\section*{Lowest eigenvalue of the overdamped bistable Fokker--Planck operator}

\subsection*{Premises and notation}

A coordinate $x$ on the real line obeys the overdamped Langevin equation
\begin{equation}\label{langevin}
\gamma\dot x=-U'(x)+\xi(t),\qquad \overline{\xi(t)\xi(t')}=2\gamma k_BT\,\delta(t-t'),
\end{equation}
where the friction coefficient $\gamma$ is constant, $\xi$ is Gaussian white noise of zero mean, and the bar is the noise average. With $\beta=1/k_BT$ and $D=k_BT/\gamma$, the probability density $P(x,t)$ obeys the Fokker--Planck equation
\begin{equation}\label{fp}
\partial_tP=D\,\partial_x\left(\partial_xP+\beta U'P\right).
\end{equation}
The sign of an eigenvalue $\lambda$ is fixed so that its mode decays as $e^{-\lambda t}$. The potential satisfies two premises.

(i) $U$ is smooth and independent of $T$. It has three stationary points $x_a<x_s<x_b$ and no others. The points $x_a$ and $x_b$ are minima, $x_s$ is a maximum, and $U''\neq0$ at all three.

(ii) As $|x|\to\infty$, $|U'|\to\infty$ and $U''/U'^2\to0$.

A subscript $a$, $s$ or $b$ on $U$ or one of its derivatives denotes the value at that point. By (i) and (ii), $U$ rises faster than linearly at both ends of the line, so the integrals
\begin{equation}\label{ints}
Z_a=\int_{-\infty}^{x_s}e^{-\beta U}dx,\qquad Z_b=\int_{x_s}^{\infty}e^{-\beta U}dx,\qquad I=\int_{x_a}^{x_b}e^{\beta U}dx
\end{equation}
are finite. The equilibrium density is $\rho=e^{-\beta U}/Z$ with $Z=Z_a+Z_b$, and the equilibrium populations of the wells are $p_a=Z_a/Z$ and $p_b=Z_b/Z$. We write $\langle f\rangle=\int\rho f\,dx$, $\|f\|=\langle f^2\rangle^{1/2}$ and $\mathrm{Var}\,f=\langle f^2\rangle-\langle f\rangle^2$.

Two lengths enter the error bounds. The first is the distance $w=x_b-x_a$ between the minima. To define the second, note that the stationary points divide the line into four intervals. Each has a minimum at one end; call its other end $x_e$, which is $x_s$ or $\pm\infty$. Then $\ell$ is any constant such that, on all four intervals,
\begin{equation}\label{ell}
M(x)\equiv\left|\int_x^{x_e}\rho(y)\,dy\right|\le\ell\,\rho(x).
\end{equation}
Step 4 shows that such a constant exists and can be held fixed as $T\to0$.

\subsection*{Statement}

\textbf{Bounds at any temperature.} The spectrum is discrete, $0=\lambda_0<\lambda_1<\lambda_2<\dots$, and $\lambda_0$ belongs to equilibrium. Define the rate
\begin{equation}\label{K}
K=\frac{D}{IZ_a}+\frac{D}{IZ_b}=\frac{D}{ZI\,p_ap_b}.
\end{equation}
The lowest nonzero eigenvalue and the next one satisfy
\begin{equation}\label{bounds}
-\frac{2w^2}{D}\le\frac1{\lambda_1}-\frac1K\le\frac{2w^2+4\ell^2}{D},\qquad \lambda_2\ge\frac{D}{4\ell^2}.
\end{equation}

\textbf{High barriers.} As $T\to0$ at fixed $U$ and $\gamma$,
\begin{equation}\label{main}
\lambda_1=(k_{ab}+k_{ba})\,[1+O(T)],
\end{equation}
with the Kramers rates
\begin{equation}\label{kramers}
k_{ab}=\frac{\sqrt{U_a''|U_s''|}}{2\pi\gamma}\,e^{-\beta(U_s-U_a)},\qquad
k_{ba}=\frac{\sqrt{U_b''|U_s''|}}{2\pi\gamma}\,e^{-\beta(U_s-U_b)}.
\end{equation}
With the first correction included, and up to a relative error $O(T^2)$,
\begin{equation}\label{corr}
\lambda_1\simeq k_{ab}\,[1-(c_a+c_s)k_BT]+k_{ba}\,[1-(c_b+c_s)k_BT],
\end{equation}
where, for $i=a,s,b$,
\begin{equation}\label{ci}
c_i=\frac{5\,(U_i''')^2}{24\,|U_i''|^3}-\frac{U_i''''}{8\,U_i''\,|U_i''|}.
\end{equation}

\textbf{Two-state kinetics.} If the initial density is $\rho/p_a$ for $x<x_s$ and zero for $x>x_s$, the probability $P_b(t)$ of finding $x>x_s$ obeys, for all $t\ge0$,
\begin{equation}\label{kin}
\left|P_b(t)-p_b\left(1-e^{-\lambda_1t}\right)\right|\le\varepsilon\,p_b,\qquad \varepsilon=\frac{(w^2+8\ell^2)K}{D}.
\end{equation}
As $T\to0$, $\varepsilon$ vanishes, and $k_{ab}$ and $k_{ba}$ become the rate constants of the transitions $a\to b$ and $b\to a$.

\textbf{Quartic well.} For $U=-Ax^2/2+Bx^4/4$ with $A,B>0$, the barrier is $\Delta U=A^2/4B$, and
\begin{equation}\label{quartic}
\lambda_1=\frac{A\sqrt{2}}{\pi\gamma}\exp\left(-\frac{A^2}{4Bk_BT}\right)\left[1-\frac{3k_BT}{8\Delta U}+O\left((k_BT/\Delta U)^2\right)\right].
\end{equation}

\subsection*{Proof}

\paragraph{Step 1. Symmetric form and Rayleigh quotient.}
Put $P=\rho f$. Since $\rho'=-\beta U'\rho$, the probability current is $-D(\partial_xP+\beta U'P)=-D\rho\,\partial_xf$, and \eqref{fp} becomes
\begin{equation}\label{L}
\partial_tf=-\mathcal Lf,\qquad \mathcal Lf=-\frac D\rho\,(\rho f')'.
\end{equation}
Integration by parts gives $\langle g\,\mathcal Lf\rangle=D\langle g'f'\rangle$. Thus $\mathcal L$ is symmetric in the scalar product $\langle gf\rangle$, and its quadratic form is non-negative:
\begin{equation}
\mathcal E[f]=D\langle f'^2\rangle\ge0.
\end{equation}
The substitution $\psi=\rho^{1/2}f$ turns this scalar product into the unweighted one, and it gives $\rho^{1/2}f'=\psi'+\beta U'\psi/2$. It therefore turns $\mathcal L$ into the Schr\"odinger operator
\begin{equation}
H=D\left(-\frac d{dx}+\frac{\beta U'}2\right)\left(\frac d{dx}+\frac{\beta U'}2\right)
=D\left(-\frac{d^2}{dx^2}+\frac{\beta^2U'^2}4-\frac{\beta U''}2\right).
\end{equation}
By (ii), the potential term of $H$ tends to $+\infty$ at both ends of the line. A one-dimensional Schr\"odinger operator with a continuous potential of this kind is self-adjoint and has a complete set of eigenfunctions with discrete, nondegenerate eigenvalues. Let $f_n$ be the corresponding real, orthonormal eigenfunctions of $\mathcal L$. The form $\mathcal E$ vanishes on constants and is positive on other functions, so $f_0=1$, $\lambda_0=0$ and $\lambda_1>0$.

Expansion of a function $f$ in this basis gives
\begin{equation}\label{expand}
\mathrm{Var}\,f=\sum_{n\ge1}\langle ff_n\rangle^2,\qquad \mathcal E[f]=\sum_{n\ge1}\lambda_n\langle ff_n\rangle^2.
\end{equation}
Every $\lambda_n$ in the second sum is at least $\lambda_1$. Hence
\begin{equation}\label{rayleigh}
\lambda_1=\min_f\frac{\mathcal E[f]}{\mathrm{Var}\,f},
\end{equation}
where $f$ ranges over the nonconstant functions with finite $\|f\|$ and $\mathcal E[f]$. The minimum is attained at $f=f_1$.

\paragraph{Step 2. Upper bound from the committor.}
The committor $q(x)$ is the probability that a trajectory started at $x$ reaches $x_b$ before $x_a$. It equals $0$ for $x\le x_a$ and $1$ for $x\ge x_b$, and between the minima it solves the backward equation $\mathcal Lq=0$. By \eqref{L} this equation says that $\rho q'$ is constant. The boundary values fix the constant:
\begin{equation}\label{q}
q(x)=\frac1I\int_{x_a}^xe^{\beta U(y)}dy,\qquad \rho q'=\frac1{ZI}\qquad(x_a<x<x_b).
\end{equation}
The function $q$ is continuous and piecewise smooth, so it is admissible in \eqref{rayleigh}. Its quadratic form is
\begin{equation}\label{Eq}
\mathcal E[q]=\frac D{ZI}\int_{x_a}^{x_b}q'\,dx=\frac D{ZI}.
\end{equation}
The Rayleigh quotient of $q$, denoted by $\Lambda$, is then an upper bound:
\begin{equation}\label{upper}
\lambda_1\le\Lambda=\frac{D}{ZI\,\mathrm{Var}\,q}.
\end{equation}

\paragraph{Step 3. Variance of the committor.}
Let $\chi$ be the step function equal to $0$ for $x<x_s$ and $1$ for $x>x_s$. It has $\langle\chi\rangle=\langle\chi^2\rangle=p_b$ and $\mathrm{Var}\,\chi=p_ap_b$. We compare $q$ with $\chi$. On $(x_a,x_s)$ the potential increases, so
\begin{equation}
\rho(x)q(x)=\frac1{ZI}\int_{x_a}^xe^{\beta[U(y)-U(x)]}dy\le\frac{x-x_a}{ZI}.
\end{equation}
On $(x_s,x_b)$ the potential decreases, and the same argument gives $\rho\,(1-q)\le(x_b-x)/ZI$. Outside $(x_a,x_b)$ the functions $q$ and $\chi$ coincide. Integrating the two inequalities, we obtain
\begin{equation}\label{eta}
\eta\equiv\langle|q-\chi|\rangle\le\frac{(x_s-x_a)^2+(x_b-x_s)^2}{2ZI}\le\frac{w^2}{2ZI}.
\end{equation}
Both functions lie between $0$ and $1$, so $|q^2-\chi^2|=(q+\chi)|q-\chi|\le2|q-\chi|$. It follows that $|\langle q^2\rangle-p_b|\le2\eta$. Factoring the difference of squares in the same way gives $|\langle q\rangle^2-p_b^2|\le2\eta$. Therefore $|\mathrm{Var}\,q-p_ap_b|\le4\eta$. Multiply this by $ZI/D$ and use \eqref{K}, \eqref{upper} and \eqref{eta}:
\begin{equation}\label{LamK}
\left|\frac1\Lambda-\frac1K\right|\le\frac{2w^2}D.
\end{equation}

\paragraph{Step 4. Functions that vanish at both minima.}
We first show that $\ell$ exists. On each of the four intervals, $U$ increases from the minimum towards $x_e$. Hence the integrand in
\begin{equation}\label{ratio}
\frac{M(x)}{\rho(x)}=\left|\int_x^{x_e}e^{-\beta[U(y)-U(x)]}dy\right|
\end{equation}
is at most $1$. On the two inner intervals the ratio is thus at most $x_s-x_a$ or $x_b-x_s$. On $(x_b,\infty)$, premise (ii) supplies a point $X>x_b$ and a constant $F>0$ such that $U'\ge F$ beyond $X$. The part of the integral below $X$ is at most $X-x_b$. Beyond $X$ the integrand decays at least as fast as an exponential of decay length $k_BT/F$, so that part is at most $k_BT/F$. The interval $(-\infty,x_a)$ is treated by reflection. The ratio \eqref{ratio} is therefore bounded. It also decreases when $\beta$ increases, so a constant $\ell$ that serves at one temperature serves at all lower ones.

Now let $r$ be a function with finite $\|r\|$ and $\mathcal E[r]$ and with $r(x_a)=r(x_b)=0$. Take an interval that extends to the right of a minimum $x_0$, so that $M'=-\rho$ on it. For any point $Y$ of the interval, integration by parts gives
\begin{equation}
\int_{x_0}^Y\rho r^2dx=-M(Y)\,r(Y)^2+2\int_{x_0}^YMrr'\,dx.
\end{equation}
The boundary term is not positive and may be dropped from an upper bound. Use \eqref{ell}, apply the Cauchy--Schwarz inequality, and let $Y\to x_e$:
\begin{equation}
\int\rho r^2dx\le2\ell\left(\int\rho r^2dx\right)^{1/2}\left(\int\rho r'^2dx\right)^{1/2}.
\end{equation}
Thus $\int\rho r^2dx\le4\ell^2\int\rho r'^2dx$ on this interval. By reflection the same holds on an interval that extends to the left of a minimum. The sum over the four intervals is
\begin{equation}\label{hardy}
\|r\|^2\le\tau\,\mathcal E[r],\qquad \tau=\frac{4\ell^2}D.
\end{equation}

\paragraph{Step 5. Lower bounds on the eigenvalues.}
Write any admissible function as
\begin{equation}
f=f(x_a)+\alpha q+r,\qquad \alpha=f(x_b)-f(x_a).
\end{equation}
The remainder $r$ defined in this way vanishes at both minima. By \eqref{q}, the cross term in the quadratic form is
\begin{equation}
2\alpha D\langle q'r'\rangle=\frac{2\alpha D}{ZI}\,[r(x_b)-r(x_a)]=0,
\end{equation}
so that $\mathcal E[f]=\alpha^2\mathcal E[q]+\mathcal E[r]$. The standard deviation is unchanged by an added constant, obeys the triangle inequality, and does not exceed the norm. With \eqref{upper} and \eqref{hardy} these properties give
\begin{equation}
\sqrt{\mathrm{Var}\,f}\le|\alpha|\sqrt{\mathrm{Var}\,q}+\|r\|\le\sqrt{\alpha^2\mathcal E[q]/\Lambda}+\sqrt{\tau\,\mathcal E[r]}.
\end{equation}
The right side is the scalar product of the two-component vectors $(\Lambda^{-1/2},\tau^{1/2})$ and $(|\alpha|\,\mathcal E[q]^{1/2},\mathcal E[r]^{1/2})$. The Cauchy--Schwarz inequality then yields $\mathrm{Var}\,f\le(1/\Lambda+\tau)\,\mathcal E[f]$. Choose $f=f_1$, for which $\mathrm{Var}\,f_1=1$ and $\mathcal E[f_1]=\lambda_1$, and combine the outcome with \eqref{upper}:
\begin{equation}\label{twosided}
\frac1\Lambda\le\frac1{\lambda_1}\le\frac1\Lambda+\tau.
\end{equation}
Equations \eqref{LamK} and \eqref{twosided} together give the first part of \eqref{bounds}.

For the second part, consider the three-dimensional space spanned by $f_0$, $f_1$ and $f_2$. The conditions $r(x_a)=r(x_b)=0$ are two linear constraints, so this space contains a nonzero function $r$ that meets both. By \eqref{expand} it has $\mathcal E[r]\le\lambda_2\|r\|^2$, and by \eqref{hardy} it has $\|r\|^2\le\tau\,\mathcal E[r]$. Hence $\lambda_2\ge1/\tau$, which completes \eqref{bounds}.

\paragraph{Step 6. The integrals at high barriers.}
Outside a fixed neighbourhood of $x_a$, the potential in the integral $Z_a$ exceeds $U_a$ by a fixed positive amount and grows faster than linearly at infinity. That region makes a relative contribution exponentially small in $\beta$, and Laplace's method applies. Substitute $x=x_a+z\sqrt{k_BT/U_a''}$ and expand:
\begin{equation}
\beta(U-U_a)=\frac{z^2}2+\sqrt{k_BT}\,\frac{g_3z^3}6+k_BT\,\frac{g_4z^4}{24}+\dots,
\end{equation}
where $g_3=U_a'''/(U_a'')^{3/2}$ and $g_4=U_a''''/(U_a'')^2$. Expand the exponential of all terms after the first in powers of $\sqrt{k_BT}$. The odd powers multiply odd functions of $z$ and integrate to zero. The coefficient of $k_BT$ is $g_3^2z^6/72-g_4z^4/24$. The fourth and sixth moments of the unit Gaussian are $3$ and $15$, so this coefficient averages to $5g_3^2/24-g_4/8=c_a$. Thus
\begin{equation}\label{Za}
Z_a=\sqrt{\frac{2\pi k_BT}{U_a''}}\;e^{-\beta U_a}\left[1+c_ak_BT+O(T^2)\right],
\end{equation}
and $Z_b$ has the same form with $b$ in place of $a$.

The integrand of $I$ peaks at $x_s$. The same calculation applies with $U$ replaced by $-U$, whose curvature there is $|U_s''|$. The replacement leaves the square of the third derivative unchanged and reverses the sign of the fourth derivative, which gives $c_s$ as defined in \eqref{ci}:
\begin{equation}\label{I}
I=\sqrt{\frac{2\pi k_BT}{|U_s''|}}\;e^{\beta U_s}\left[1+c_sk_BT+O(T^2)\right].
\end{equation}
In the product $IZ_a$ the two square roots contribute a factor $2\pi k_BT$, whose $k_BT$ cancels against that in $D=k_BT/\gamma$. Therefore
\begin{equation}\label{rate}
\frac D{IZ_a}=k_{ab}\left[1-(c_a+c_s)k_BT+O(T^2)\right],
\end{equation}
and likewise for $D/IZ_b$ and $k_{ba}$. Their sum $K$ has the expansion on the right of \eqref{corr}.

It remains to pass from $K$ to $\lambda_1$. Multiplication of \eqref{bounds} by $K$ gives
\begin{equation}
\left|\frac K{\lambda_1}-1\right|\le\frac{(2w^2+4\ell^2)K}D.
\end{equation}
The lengths $w$ and $\ell$ stay fixed as $T\to0$. By \eqref{rate}, $K/D$ is of order $T^{-1}e^{-\beta\Delta U}$, where $\Delta U$ is the smaller of the barriers $U_s-U_a$ and $U_s-U_b$. The right side thus vanishes faster than any power of $T$, and $\lambda_1$ has the same expansion as $K$. This proves \eqref{main} and \eqref{corr}. The same estimate shows that $\lambda_1/\lambda_2\le4\ell^2\lambda_1/D$ and $\varepsilon$ both vanish faster than any power of $T$.

\paragraph{Step 7. Relaxation of the populations.}
The initial density in the statement corresponds to $f=(1-\chi)/p_a=1-(\chi-p_b)/p_a$. Put $d_n=\langle\chi f_n\rangle$, so that $\sum_{n\ge1}d_n^2=p_ap_b$ by \eqref{expand}. Each mode of $f$ decays with its own eigenvalue, and $P_b=\langle\chi f\rangle$. Hence
\begin{equation}
P_b(t)=p_b-\frac1{p_a}\sum_{n\ge1}d_n^2e^{-\lambda_nt}.
\end{equation}
Eliminating $d_1^2$ with the sum rule gives
\begin{equation}\label{resid}
P_b(t)-p_b\left(1-e^{-\lambda_1t}\right)=\frac1{p_a}\sum_{n\ge2}d_n^2\left(e^{-\lambda_1t}-e^{-\lambda_nt}\right).
\end{equation}
Each bracket in the sum lies between $0$ and $1$. Let $\Pi$ be the orthogonal projection onto the modes with $n\ge2$. Then $\|\Pi\chi\|\le\|\chi-q\|+\|\Pi q\|$. Because $|\chi-q|\le1$, we have $\|\chi-q\|^2\le\eta$. By \eqref{expand}, \eqref{Eq} and the bound on $\lambda_2$, we have $\|\Pi q\|^2\le\mathcal E[q]/\lambda_2\le4\ell^2/ZI$. The square of a sum of two terms is at most twice the sum of their squares, so \eqref{eta} and \eqref{K} give
\begin{equation}
\sum_{n\ge2}d_n^2=\|\Pi\chi\|^2\le\frac{w^2+8\ell^2}{ZI}=\varepsilon\,p_ap_b.
\end{equation}
Inserted in \eqref{resid}, this proves \eqref{kin}.

The function $N(t)=p_b(1-e^{-\lambda_1t})$ solves the two-state rate equation
\begin{equation}
\dot N=p_b\lambda_1\,(1-N)-p_a\lambda_1\,N.
\end{equation}
Its forward rate constant is $p_b\lambda_1=(\lambda_1/K)\,D/IZ_a$, whose ratio to $k_{ab}$ tends to $1$ by Step 6. In the same way the ratio of the backward rate constant $p_a\lambda_1$ to $k_{ba}$ tends to $1$.

\paragraph{Step 8. The quartic well.}
The potential $U=-Ax^2/2+Bx^4/4$ satisfies (i) and (ii). Its maximum is at $x_s=0$, where $U=0$, $U''=-A$ and $U'''=0$. Its minima are at $\pm\sqrt{A/B}$, where $U=-A^2/4B$, $U''=2|U_s''|$ and $(U''')^2=36AB$. The fourth derivative is $6B$ everywhere. The two rates \eqref{kramers} are equal, and each has the prefactor $A\sqrt{2}/(2\pi\gamma)$. The coefficients \eqref{ci} are
\begin{equation}
c_a=c_b=\frac{15B}{16A^2}-\frac{3B}{16A^2}=\frac{3B}{4A^2},\qquad c_s=\frac{3B}{4A^2},
\end{equation}
so $c_a+c_s=3/(8\Delta U)$. With $x=y\sqrt{A/B}$ the exponent is $\beta U=\beta\Delta U\,(y^4-2y^2)$, so the expansion proceeds in powers of $k_BT/\Delta U$. Substitution in \eqref{corr} gives \eqref{quartic}.

\subsection*{Illustration: an overdamped rf SQUID at half a flux quantum}

We model a niobium rf SQUID as a superconducting loop of inductance $L$ closed by one Josephson junction. The junction has a sinusoidal current--phase relation with critical current $I_c$, a shunt resistance $R$ and zero capacitance. The resistor supplies classical Johnson--Nyquist noise $I_N$ with correlation function $(2k_BT/R)\,\delta(t-t')$. Let $\phi_0=\hbar/2e$, so that the flux quantum is $2\pi\phi_0$. At an applied flux $\pi\phi_0$, current conservation gives for the total flux $\Phi$ in the loop
\begin{equation}
\frac{\dot\Phi}R=-\frac{\Phi-\pi\phi_0}L-I_c\sin\frac\Phi{\phi_0}+I_N.
\end{equation}
Put $x=\Phi/\phi_0-\pi$ and multiply by $\phi_0$. The result is \eqref{langevin} with $\xi=\phi_0I_N$ and
\begin{equation}
\gamma=\frac{\phi_0^2}R,\qquad U=E_L\left(\frac{x^2}2+\kappa\cos x\right),\qquad E_L=\frac{\phi_0^2}L,\qquad \kappa=\frac{LI_c}{\phi_0}.
\end{equation}

Stationary points satisfy $x=\kappa\sin x$ and hence $|x|\le\kappa$. Take $1<\kappa<\pi$. Since $\sin x/x$ falls monotonically from $1$ to $0$ on $(0,\pi)$, there are three such points, $0$ and $\pm x_m$. The curvature at $0$ is $-E_L(\kappa-1)$. At $\pm x_m$ it is $E_Lu$, with $u=1-\kappa\cos x_m=1-x_m\cot x_m>0$. At large $|x|$ the slope grows linearly while $U''$ stays bounded, so (i) and (ii) hold with the circuit parameters kept fixed. The two wells carry opposite loop currents of magnitude $\phi_0x_m/L$. Using $E_L/\gamma=R/L$ in \eqref{kramers}, we find
\begin{equation}\label{squid}
k_{ab}+k_{ba}=\frac R{\pi L}\sqrt{(\kappa-1)u}\;e^{-\beta\Delta U},\qquad \Delta U=E_L\left[\kappa(1-\cos x_m)-\frac{x_m^2}2\right].
\end{equation}
The derivatives $U'''=E_L\kappa\sin x$ and $U''''=E_L\kappa\cos x$ give
\begin{equation}
E_L(c_a+c_s)=\frac{5x_m^2}{24u^3}-\frac{1-u}{8u^2}+\frac\kappa{8(\kappa-1)^2}.
\end{equation}

Take the assumed values $L=$ 100 pH, $I_c=$ 5 $\mu$A and $R=$ 1 $\Omega$, at a temperature of 2 K. All numbers that follow belong to this model. The parameters give $\kappa=$ 1.519, $E_L/k_B=$ 78.4 K, $x_m=$ 1.517, $u=$ 0.918 and $D=$ 255 $\mu\mathrm s^{-1}$. The barrier is $\Delta U/k_B=$ 22.5 K, so $\beta\Delta U=$ 11.3, and the correction term is $(c_a+c_s)k_BT=$ 0.0334.

The bounds need $w=2x_m$ and a value of $\ell$. On the inner intervals the ratio \eqref{ratio} is at most $x_m$. For $y\ge x\ge\kappa$, the inequality $U'(y)\ge E_L(y-\kappa)$ gives $U(y)-U(x)\ge E_L(y-x)^2/2$. Splitting the integral at $\kappa$ therefore bounds the ratio on the outer intervals by $\kappa-x_m+\sqrt{\pi k_BT/2E_L}$. This equals 0.202, which is smaller than $x_m$, so we may take $\ell=x_m$. The rate $K$ follows by numerical quadrature of \eqref{ints}.

For an independent value of $\lambda_1$, replace \eqref{fp} by a master equation on the points $x_j=j\,\Delta x$, with $|j|\le$ 25 and $\Delta x=$ 0.1. A jump from $x_j$ to a neighbouring grid point $x_{j\pm1}$ has the rate
\begin{equation}
W_{j\to j\pm1}=\frac D{\Delta x^2}\exp\left(-\beta\left[U(x_j\pm\Delta x/2)-U(x_j)\right]\right).
\end{equation}
The net current from $x_j$ to $x_{j+1}$ is then $-D\rho(x_j+\Delta x/2)\,[f(x_{j+1})-f(x_j)]/\Delta x$, the difference form of the current in Step 1. Diagonalisation of the rate matrix gives the last entry of the table.

\begin{center}
\begin{tabular}{lr}
Estimate of $\lambda_1$ & Value in $\mathrm{ms}^{-1}$\\ \hline
Sum of Kramers rates, \eqref{squid} & 28.46\\
With first correction, \eqref{corr} & 27.51\\
Rate $K$, \eqref{K} & 27.42\\
Lower bound from \eqref{bounds} & 27.34\\
Upper bound from \eqref{bounds} & 27.47\\
Lowest nonzero eigenvalue on the grid & 27.42
\end{tabular}
\end{center}

The grid eigenvalue lies between the bounds. The sum of the Kramers rates exceeds it by 3.8\,\%, and the first correction reduces the difference to 0.32\,\%. By \eqref{bounds}, every higher mode has a decay time of at most 36.1 ns. A loop prepared in equilibrium within one well is therefore found with the opposite current with probability $(1-e^{-\lambda_1t})/2$, up to an error of at most $\varepsilon/2=$ 0.15\,\%, and its relaxation time is $1/\lambda_1\approx$ 36.5 $\mu$s.

The temperature is varied in the plot, which shows the two high-barrier estimates and the two bounds on $\lambda_1$, each divided by $K$, at fixed $L=$ 100 pH, $I_c=$ 5 $\mu$A and $R=$ 1 $\Omega$. As $T$ falls, the bounds close on $K$ exponentially in $\beta\Delta U$, whereas the relative error of the sum of the Kramers rates shrinks only as $T$, and that of the corrected sum as $T^2$. At low temperature the bounds therefore fix $\lambda_1$ more closely than either expansion does.

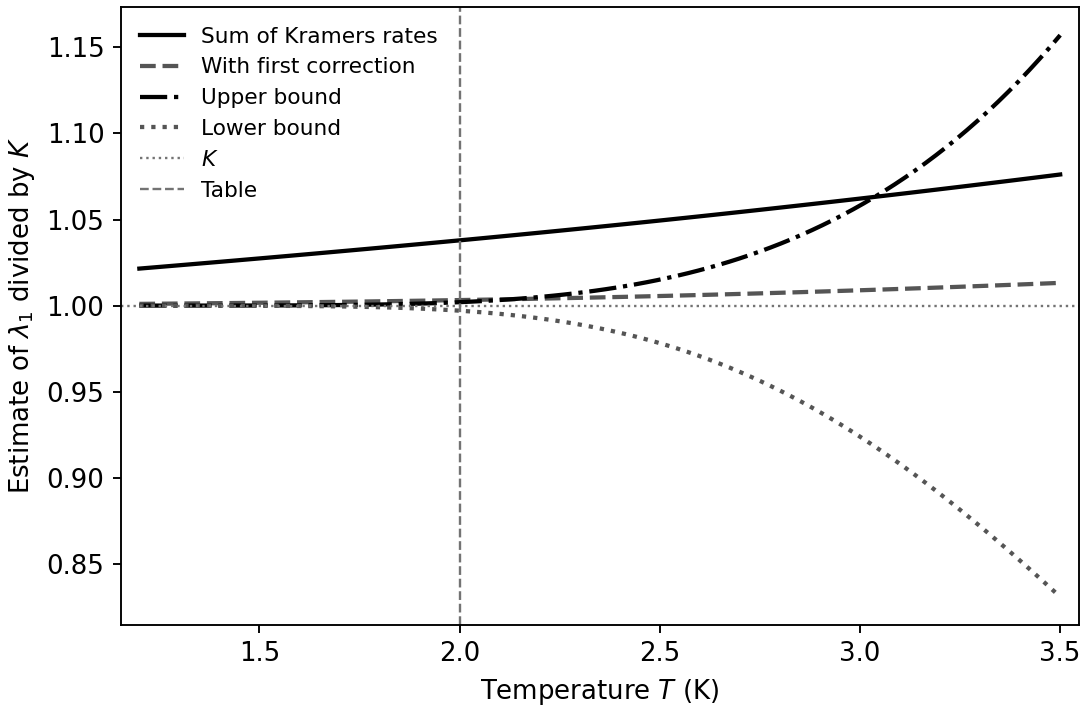

